# Ductile-brittle cutting depth in wafer thinning: a worked problem with margin comments

## Problem

A model compound-semiconductor wafer stands in for gallium arsenide in a backside grinding step. It is isotropic, with assumed Young's modulus $E$ = 90 GPa, assumed hardness $H$ = 7 GPa and assumed toughness $K_c$ = 0.5 MPa m$^{1/2}$. The results therefore belong to the model, not to measured gallium arsenide.

Each grit is a rigid cone of half-angle $\psi$ = 60°, measured from its axis. It cuts to a depth $d$ below the original surface under a normal load $P$. The load drives a half-penny crack of radius $c$, centred on the original surface directly under the cone axis. The model uses

$$P=AHd^2,\qquad c=\left(\frac{XP}{K_c}\right)^{2/3},\qquad X=x\sqrt{\frac{E}{H}},$$

with an assumed crack coefficient $x$ = 0.02. Cutting is called brittle when $c>md$, with an assumed multiple $m$ = 3, and ductile when $c<md$.

1. Derive the threshold depth $d_c$ and evaluate it.
2. Find the load and the crack radius at the threshold.
3. A fine pass cuts to 100 nm and a coarse pass to 1000 nm. Classify both, and find how far each crack reaches below the floor of its groove.
4. Repeat the classification with the assumed multiple lowered to 2.

## Solution

### Part 1: the threshold depth

**Beside $P=AHd^2$: what $A$ contains.** Hardness is defined here as load divided by projected contact area. A cone at depth $d$ meets the original surface in a circle of radius $a=d\tan\psi$. The model lets the full circle carry the load, so

$$P=H\pi a^2=\pi\tan^2\!\psi\;Hd^2,\qquad A=\pi\tan^2\!\psi .$$

For the given cone, $A$ = 9.42, a pure number. The product $Hd^2$ has the unit Pa m² = N, as a load must. Tangential force and pile-up are left out of the model.

**Beside $c=(XP/K_c)^{2/3}$: where the exponent comes from.** Consider first a full penny crack of radius $c$ in an infinite isotropic elastic solid. An axisymmetric pressure $p(r)$ on its faces gives the stress intensity

$$K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{p(r)\,r\,dr}{\sqrt{c^2-r^2}} .$$

Spread an opening force $F$ uniformly over a central disc of radius $\rho$, so that $p=F/(\pi\rho^2)$ for $r<\rho$ and zero outside. The integral becomes

$$K=\frac{2}{\sqrt{\pi c}}\,\frac{F}{\pi\rho^2}\left(c-\sqrt{c^2-\rho^2}\right)\;\longrightarrow\;\frac{F}{(\pi c)^{3/2}}\qquad(\rho\to0).$$

A half-penny at a free surface, loaded by a point force at its centre, has no other length than $c$. Its stress intensity is therefore again a number times $F/c^{3/2}$. If $F$ is proportional to $P$, all the numbers combine into one factor $X$:

$$K=\frac{XP}{c^{3/2}} .$$

At fixed load, $K$ falls as $c$ grows. The crack thus extends while $K>K_c$ and stops at $K=K_c$, which gives the stated crack law. The units agree: N/(Pa m$^{1/2}$) = m$^{3/2}$, and the power $2/3$ turns this into a length.

**Beside $X=x\sqrt{E/H}$: why a modulus enters.** The cone displaces a volume $V=\pi a^3/(3\tan\psi)$. Suppose that a plastic zone of radius $b$ accommodates this volume, with $b/a$ proportional to $\sqrt{E/H}$. The mismatch strain scales as $V/b^3$, the resulting pressure as $EV/b^3$, and the opening force as that pressure times $b^2$:

$$F\propto\frac{EV}{b}\propto Ea^2\sqrt{\frac{H}{E}}=a^2\sqrt{EH}\propto P\sqrt{\frac{E}{H}} .$$

The last step uses $P=\pi a^2H$. The coefficient $x$ collects the remaining numbers at fixed cone shape and fixed Poisson's ratio. For the model wafer,

$X$ = 0.02 × (90 GPa / 7 GPa)$^{1/2}$ = 0.0717.

**Beside the point force: a premise to keep in view.** The limit $\rho\to0$ requires a crack much larger than the loaded zone. At the threshold $c=md$, so $c/a=m/\tan\psi$ = 1.73. If the prefactor in $b/a\propto\sqrt{E/H}$ is set to one, then $b/a$ = 3.59, which is larger. The scaling argument explains the form of the crack law but does not establish it at this crack size. The problem therefore adopts the law as a premise at every depth used below.

**Beside "the crack exceeds a multiple of the depth": the missing algebra.** Substitute the load into the crack law:

$$c=\left(\frac{XAH}{K_c}\right)^{2/3}d^{4/3}.$$

The crack radius grows as $d^{4/3}$, while the comparison length $md$ grows as $d$. Setting them equal and dividing by the nonzero depth $d$ leaves

$$d_c^{1/3}=m\left(\frac{K_c}{XAH}\right)^{2/3}.$$

Cubing both sides gives

$$d_c=m^3\left(\frac{K_c}{XAH}\right)^2 .$$

The cube on $m$ comes from the small difference between the exponents, $4/3-1=1/3$.

**Beside the final substitution: one power of $H$ cancels.** The denominator contains

$$X^2A^2H^2=x^2\,\frac{E}{H}\,A^2H^2=x^2A^2EH,$$

and hence

$$\boxed{d_c=\frac{m^3K_c^2}{x^2A^2EH}}$$

At fixed $X$ the threshold varies as $H^{-2}$. When $X$ follows $\sqrt{E/H}$ at fixed $x$ and $E$, it varies as $H^{-1}$, because a harder wafer then has a smaller $X$.

**Beside the number: carry the material length first.** The material constants form one length, since Pa² m/Pa² = m:

$K_c^2/(EH)$ = (0.5 MPa m$^{1/2}$)² / (90 GPa × 7 GPa) = 0.397 nm.

The remaining factor is dimensionless:

$m^3/(x^2A^2)$ = 3³ / (0.02² × 9.42²) = 760.

Their product is

**$d_c$ = 302 nm.**

### Part 2: load and crack at the threshold

**Beside the threshold load: square the depth, not the material length alone.** Inserting $d_c$ into the load law gives

$$P_c=AHd_c^2=\frac{m^6K_c^4}{x^4A^3E^2H}.$$

Numerically,

$P_c$ = 9.42 × 7 GPa × (302 nm)² = **6.00 mN**.

This is the normal load on one grit. The crack radius follows directly from the criterion:

$c_c=md_c$ = 3 × 302 nm = **905 nm**.

Putting $P_c$ into the crack law returns the same radius, which checks the two expressions against each other.

### Part 3: the two grinding passes

**Beside "above the threshold": which side is brittle.** Dividing the crack law by $d$ and eliminating the material constants in favour of $d_c$ gives

$$\frac{c}{d}=m\left(\frac{d}{d_c}\right)^{1/3}.$$

The right side rises with $d$. Depths below $d_c$ therefore satisfy $c<md$ and are ductile by the criterion, while depths above $d_c$ satisfy $c>md$ and are brittle.

**Beside "ductile": a ratio test does not set the crack to zero.** The same relation gives a positive $c$ at every positive $d$. A half-penny centred on the original surface reaches a depth $c$ below it. The groove has removed the material down to $d$, so the crack extends below the groove floor by

$$s=c-d=d\left[m\left(\frac{d}{d_c}\right)^{1/3}-1\right],$$

provided that $c>d$. Both passes meet this condition:

| Quantity | Fine pass | Coarse pass |
|---|---:|---:|
| Cutting depth $d$ | 100 nm | 1000 nm |
| Ratio $d/d_c$ | 0.332 | 3.32 |
| Ratio $c/d$ | 2.08 | 4.47 |
| Crack radius $c$ | 208 nm | 4.47 µm |
| Depth below groove floor $s$ | 108 nm | 3.47 µm |
| Class for $m$ = 3 | ductile | brittle |

In this model, a later step that is to remove the coarse-pass crack must take at least the tabulated $s$ from the groove floor. The ductile fine pass also leaves a crack below its floor, so its class alone does not specify a damage-free surface.

### Part 4: the choice of multiple

**Beside "a fixed multiple": $m$ classifies the crack but does not drive it.** The crack law contains no $m$. Changing the multiple leaves $c$ and $s$ in the table unchanged and moves the threshold by the cube of the ratio of multiples:

$d_c'$ = (2/3)³ × 302 nm = **89.3 nm**.

This lies below the fine-pass depth of 100 nm. Both passes are now brittle by the criterion, although neither crack has changed. A quoted threshold therefore needs its value of $m$ beside it.

The plot below shows $c/d$ against cutting depth at fixed $E$ = 90 GPa, $H$ = 7 GPa, $K_c$ = 0.5 MPa m$^{1/2}$, $x$ = 0.02 and $\psi$ = 60°, with horizontal lines at the two multiples. The crack law crosses them at 89.3 nm and 302 nm. The fine-pass point lies between the two lines, so its class depends on $m$, while the coarse-pass point lies above both.

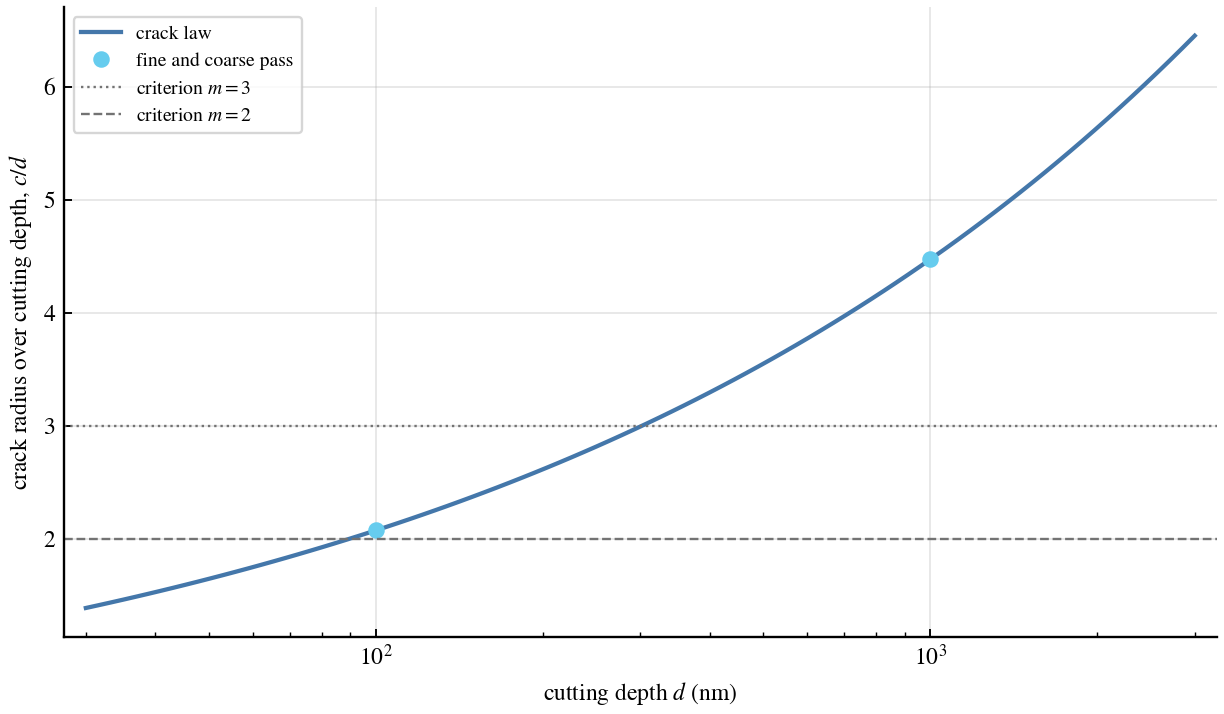

**Beside the other inputs: how small errors propagate.** Taking the logarithm of the boxed formula and differentiating gives, to first order,

$$\frac{\delta d_c}{d_c}=3\frac{\delta m}{m}+2\frac{\delta K_c}{K_c}-2\frac{\delta x}{x}-2\frac{\delta A}{A}-\frac{\delta E}{E}-\frac{\delta H}{H}.$$

The multiple has the largest coefficient. At fixed cone shape $\delta A=0$, and of the terms in $x$ and $A$ the one in $x$ remains.

**Beside a change of grit shape: $A$ and $x$ move together.** In the scaling argument, the displaced volume at given $a$ varies as $1/\tan\psi$. If the prefactor of $b/a$ does not depend on $\psi$, the opening force at given load, and with it $x$, also varies as $1/\tan\psi$. Since $A$ varies as $\tan^2\psi$, the product $xA$ varies as $\tan\psi$, and

$$d_c\propto\frac{m^3}{\tan^2\psi}$$

at fixed material constants. Changing $A$ while holding $x$ fixed would instead give $1/\tan^4\psi$, which contradicts the scaling used for the crack force.